\section*{Worked problem: how fast must a one-component metal melt be quenched to become a glass?}

A film of a pure contact metal is melted by a laser pulse and then cooled by the substrate below it. The melt has one component, so a crystal can grow without long-range diffusion. The film is a model of the nickel type. Its material parameters are assumed, and the results belong to the model, not to nickel.

\subsection*{Problem}

The melt starts free of crystals at the melting temperature $T_L$ and is cooled to $T_0$. It counts as a glass if the crystallised volume fraction at the end of the quench is at most $X$. The data are as follows.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
allowed crystal fraction $X$ & 10⁻⁶ & given\\
substrate temperature $T_0$ & 300 K & given\\
melting temperature $T_L$ & 1700 K & assumed\\
heat of fusion per volume $H$ & 2.5 × 10⁹ J/m$^3$ & assumed\\
crystal--melt interface energy $\sigma$ & 0.32 J/m$^2$ & assumed\\
atomic spacing $a$ (atomic volume $a^3$) & 0.22 nm & assumed\\
attempt frequency $\nu_0$ & 10¹³ s$^{-1}$ & assumed\\
activation energy of a jump $Q$ & 0.4 eV & assumed\\
thermal diffusivity $D$ & 10 mm$^2$/s & assumed
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive the time $t_X(T)$ in which an isothermal hold produces the fraction $X$. Find the nose of this curve, that is, its shortest time $t_n$ and the temperature $T_n$ at which it occurs.
\item[(b)] Find the critical cooling rate from Uhlmann's nose estimate, $R_n=(T_L-T_n)/t_n$.
\item[(c)] Find the critical rate $R_p$ by integrating nucleation and growth along a cooling path of constant rate, and compare it with $R_n$.
\item[(d)] Find the film thickness at which the top surface cools from $T_L$ to $T_n$ in the time $t_n$.
\end{enumerate}

\subsection*{Premises and conventions}

Nucleation is homogeneous and steady, with rate $I$ per volume and time. Crystals are spheres whose radius grows at speed $G$ from a starting radius of zero. The heat and entropy of fusion do not depend on temperature, and both phases have the same atomic volume. Cooling rates are counted as positive, and $\ln$ is the natural logarithm. The reduced undercooling is
\begin{equation}
u=\frac{T_L-T}{T_L},\qquad T=T_L(1-u).
\end{equation}

\subsection*{Solution (a): the isothermal curve and its nose}

\paragraph{Crystallised fraction.} A crystal born at time $t'$ has the radius $G(t-t')$ at time $t$. If overlaps are ignored, the crystals fill the extended fraction
\begin{equation}
X_e=\int_0^t I\,\frac{4\pi}{3}G^3(t-t')^3\,dt'=\frac{\pi}{3}\,I\,G^3t^4 .
\end{equation}
For nuclei placed at random, Avrami's relation gives $X=1-e^{-X_e}$. Hence $X_e=-\ln(1-X)=X+X^2/2+\dots$, and to leading order in small $X$ one may set $X_e=X$:
\begin{equation}
t_X(T)=\left[\frac{3X}{\pi I G^3}\right]^{1/4}.
\end{equation}
The units agree: $I$ in m$^{-3}$s$^{-1}$ times $G^3$ in m$^3$s$^{-3}$ gives s$^{-4}$.

\paragraph{Driving force.} Per volume, the free energy gained on crystallisation is $H-T(H/T_L)=Hu$. A spherical nucleus of radius $r$ costs the work $4\pi r^2\sigma-\tfrac{4}{3}\pi r^3Hu$. This is largest at $r^*=2\sigma/(Hu)$, where it equals
\begin{equation}
W=\frac{16\pi\sigma^3}{3H^2u^2}.
\end{equation}

\paragraph{Rates.} Let atoms jump at the frequency $\Gamma=\nu_0e^{-Q/k_BT}$. In the model each atomic site attempts nucleation at this frequency, and further prefactors are set to one. At the crystal surface, detailed balance makes the backward jump rate smaller than the forward one by the factor $e^{-Ha^3u/k_BT}$. Therefore
\begin{equation}
I=\frac{\Gamma}{a^3}\,e^{-W/k_BT},\qquad
G=a\,\Gamma\left(1-e^{-Ha^3u/k_BT}\right).
\end{equation}

Three pure numbers now replace the energies:
\begin{equation}
\beta=\frac{16\pi\sigma^3}{3H^2k_BT_L},\qquad
q=\frac{Q}{k_BT_L},\qquad
\eta=\frac{Ha^3}{k_BT_L}.
\end{equation}
In $\beta$, the quotient $\sigma^3/H^2$ has the unit (J/m$^2$)$^3$/(J/m$^3$)$^2$ = J, which cancels that of $k_BT_L$. The data give $\beta=$ 3.74, $q=$ 2.73 and $\eta=$ 1.13. The exponents become
\begin{equation}
\frac{W}{k_BT}=\frac{\beta}{(1-u)u^2},\qquad
\frac{Q}{k_BT}=\frac{q}{1-u},\qquad
\frac{Ha^3u}{k_BT}=\frac{\eta u}{1-u}.
\end{equation}
In the product $IG^3$ the prefactors $a^{-3}$ and $a^3$ cancel, so that
\begin{equation}
t_X=\left(\frac{3X}{\pi}\right)^{1/4}
\frac{\exp\!\left[\dfrac{\beta}{4(1-u)u^2}+\dfrac{q}{1-u}\right]}
{\nu_0\left[1-e^{-\eta u/(1-u)}\right]^{3/4}} .
\end{equation}

\paragraph{Nose.} The time $t_X$ is shortest where $IG^3$ is largest, so the condition is $d\ln(IG^3)/dT=0$. Since $u$ is linear in $T$, the derivative may be taken with respect to $u$. Multiplied by $(1-u)^2$, it gives
\begin{equation}
-4q+\frac{3\eta}{e^{\eta u/(1-u)}-1}+\beta\,\frac{2-3u}{u^3}=0 .
\end{equation}
The second term falls as $u$ rises. So does the third, because the derivative of $(2-3u)/u^3$ is $-6(1-u)/u^4$. The left side thus decreases throughout $0<u<1$, from $+\infty$ at $u\to0$ to $-4q-\beta<0$ at $u\to1$. It has one zero, and the curve has one nose.

The root is $u_n=$ 0.535, which means $T_n=T_L(1-u_n)=$ 791 K. There the rates are

\begin{itemize}
\item jump frequency: $\Gamma_n=$ 2.82 × 10¹⁰ s$^{-1}$;
\item nucleation rate: $I_n=$ 1.62 × 10²⁷ m$^{-3}$s$^{-1}$;
\item growth speed: $G_n=$ 4.52 m/s.
\end{itemize}

With these values the nose time is $t_n=[3X/(\pi I_nG_n^3)]^{1/4}=$ 1.59 ns. Four further temperatures show the two branches of the curve:

\begin{center}
\begin{tabular}{ll}
$T$ (K) & $t_X$ (ns)\\ \hline
1000 & 6.04\\
900 & 2.23\\
791 (nose) & 1.59\\
700 & 1.99\\
600 & 4.45
\end{tabular}
\end{center}

On the upper branch the barrier $W$ grows as the driving force vanishes. On the lower branch the jump frequency $\Gamma$ falls.

\paragraph{Check of the starting radius.} At the nose the critical radius is $r^*=2\sigma/(Hu_n)=$ 0.479 nm. The oldest crystal grows by $G_nt_n=$ 7.18 nm during the hold. This is more than five times $r^*$, which supports the starting radius of zero for the oldest crystals.

\subsection*{Solution (b): the nose estimate}

A straight cooling line that starts at $T_L$ and meets the nose after the time $t_n$ has the slope
\begin{equation}
R_n=\frac{T_L-T_n}{t_n}=\frac{T_Lu_n}{t_n}.
\end{equation}
The temperature interval is 909 K. Division by 1.59 ns gives $R_n=$ 5.72 × 10¹¹ K/s.

\subsection*{Solution (c): integration along the cooling path}

\paragraph{Fraction after the quench.} At constant rate $R$ the undercooling is $u=Rt/T_L$, so $dt=(T_L/R)\,du$. The quench ends at $u_0=1-T_0/T_L=$ 0.824. A crystal born at undercooling $u$ grows for the rest of the quench and reaches the radius $(T_L/R)\int_u^{u_0}G(v)\,dv$. Summing over all births gives
\begin{equation}
X=\frac{4\pi}{3}\left(\frac{T_L}{R}\right)^{4}
\int_0^{u_0}I(u)\left[\int_u^{u_0}G(v)\,dv\right]^3du .
\end{equation}

\paragraph{Critical rate.} Solve for $R$ and eliminate $X$ with $t_n^{-4}=\pi I_nG_n^3/(3X)$. The result is
\begin{equation}
R_p=\frac{T_L\,S}{t_n},\qquad
S^4=4\int_0^{u_0}\frac{I(u)}{I_n}\left[\int_u^{u_0}\frac{G(v)}{G_n}\,dv\right]^3du .
\end{equation}
The number $S$ has a direct meaning. If $I$ and $G$ kept their nose values over an interval of width $s$ and vanished outside it, the integral would give $S^4=4\int_0^s(s-u)^3du=s^4$. Hence $T_LS$ is the temperature interval which, crossed at the nose rates, would produce the same crystal fraction as the real path.

Numerical integration gives $S=$ 0.106, so $T_LS=$ 181 K. The critical rate along the path is $R_p=$ 1.14 × 10¹¹ K/s.

\paragraph{Comparison.} Both rates contain the same $t_n$, so their ratio is
\begin{equation}
\frac{R_n}{R_p}=\frac{u_n}{S},
\end{equation}
which does not depend on $X$. Here it equals 5.03: the nose estimate demands a faster quench than the path integral does.

The plot below shows the isothermal time $t_X(T)$ for $X=$ 10⁻⁶ together with the times at which melts cooled from $T_L$ at the constant rates $R_n$ and $R_p$ reach the temperature $T$. The path at $R_n$ meets the isothermal curve at the nose, whereas the path at $R_p$ reaches $T_n$ only after 8.00 ns, well above the nose time of 1.59 ns. It still ends with the fraction $X$, because the melt does not spend all this time at the nose rates.

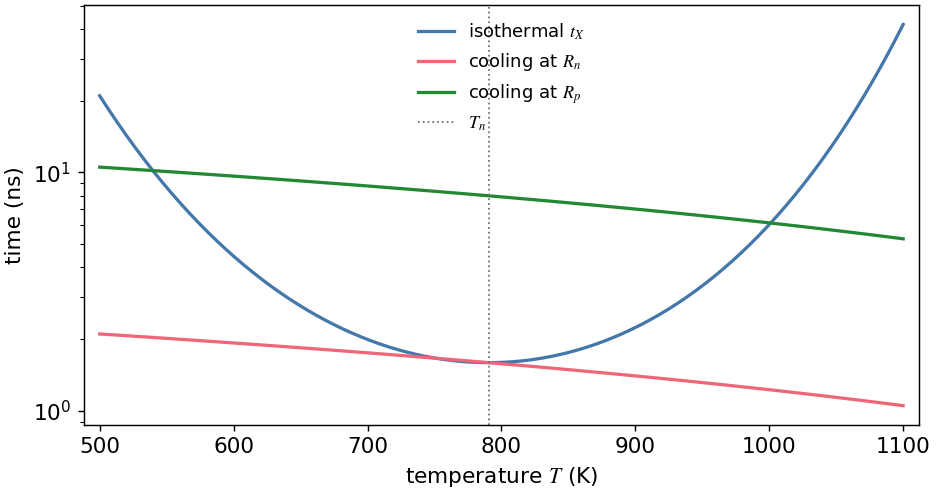

After its birth at $T_n$, a crystal grows during the rest of the quench as far as it would at the fixed speed $G_n$ over an interval of 113 K. The nose estimate, by contrast, applies the nose rates for the whole time spent on the interval $T_L-T_n$ of 909 K.

\subsection*{Solution (d): film thickness}

\paragraph{Cooling of the film.} Let the film occupy $0<z<d$. Its lower face is held at $T_0$, its upper face loses no heat, and it starts at the uniform temperature $T_L$. The diffusivity $D$ is constant, and the heat released by crystallisation is left out. The modes that satisfy both boundary conditions are $\sin[(2m+1)\pi z/2d]$ with $m=0,1,2,\dots$, and the uniform start gives them the amplitudes $4/[(2m+1)\pi]$. At the top surface $z=d$ each sine equals $(-1)^m$, hence
\begin{equation}
\frac{T(d,t)-T_0}{T_L-T_0}=\frac{4}{\pi}\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}
\exp\!\left[-\frac{(2m+1)^2\pi^2}{4}F\right],\qquad F=\frac{Dt}{d^2}.
\end{equation}

\paragraph{Thickness.} The top surface is to reach $T_n$ at $t=t_n$. The left side is then
\begin{equation}
\theta_n=\frac{T_n-T_0}{T_L-T_0},
\end{equation}
with the value 0.350. Keeping the term $m=0$ gives
\begin{equation}
F_n=\frac{4}{\pi^2}\ln\frac{4}{\pi\theta_n},\qquad
d=\sqrt{\frac{D\,t_n}{F_n}} .
\end{equation}
The series alternates and its terms shrink, so the part left out is smaller than the term $m=1$. Relative to the first term, that term is $e^{-2\pi^2F_n}/3=$ 1.1 × 10⁻⁵.

With $F_n=$ 0.523, the length $\sqrt{Dt_n}$ is 126 nm and the thickness is $d=$ 174 nm. At this thickness the top surface cools from $T_L$ to $T_n$ at the mean rate $R_n$. For fixed $T_L$, $T_n$ and $T_0$ the number $F_n$ is fixed, and the thickness scales as $\sqrt{Dt_n}$.

\subsection*{What the result means for a process}

\paragraph{Choice of $X$.} The nose temperature does not depend on $X$, while $t_n\propto X^{1/4}$. Both critical rates therefore scale as $X^{-1/4}$ and the thickness as $X^{1/8}$. If the allowed crystal fraction is raised by a factor of 16, the required rates are halved and $d$ grows by the factor $\sqrt2$.

\paragraph{Hold after the quench.} The criterion covers the cooling step. If a crystal-free glass of this model is then held at $T_0$, the formula for $t_X$ with $u=u_0$ gives the time 4.09 × 10⁻⁵ s until the fraction $X$ has crystallised. A process that needs the glass for longer must cool it further within that time, to a temperature where the smaller $\Gamma$ gives a longer $t_X$.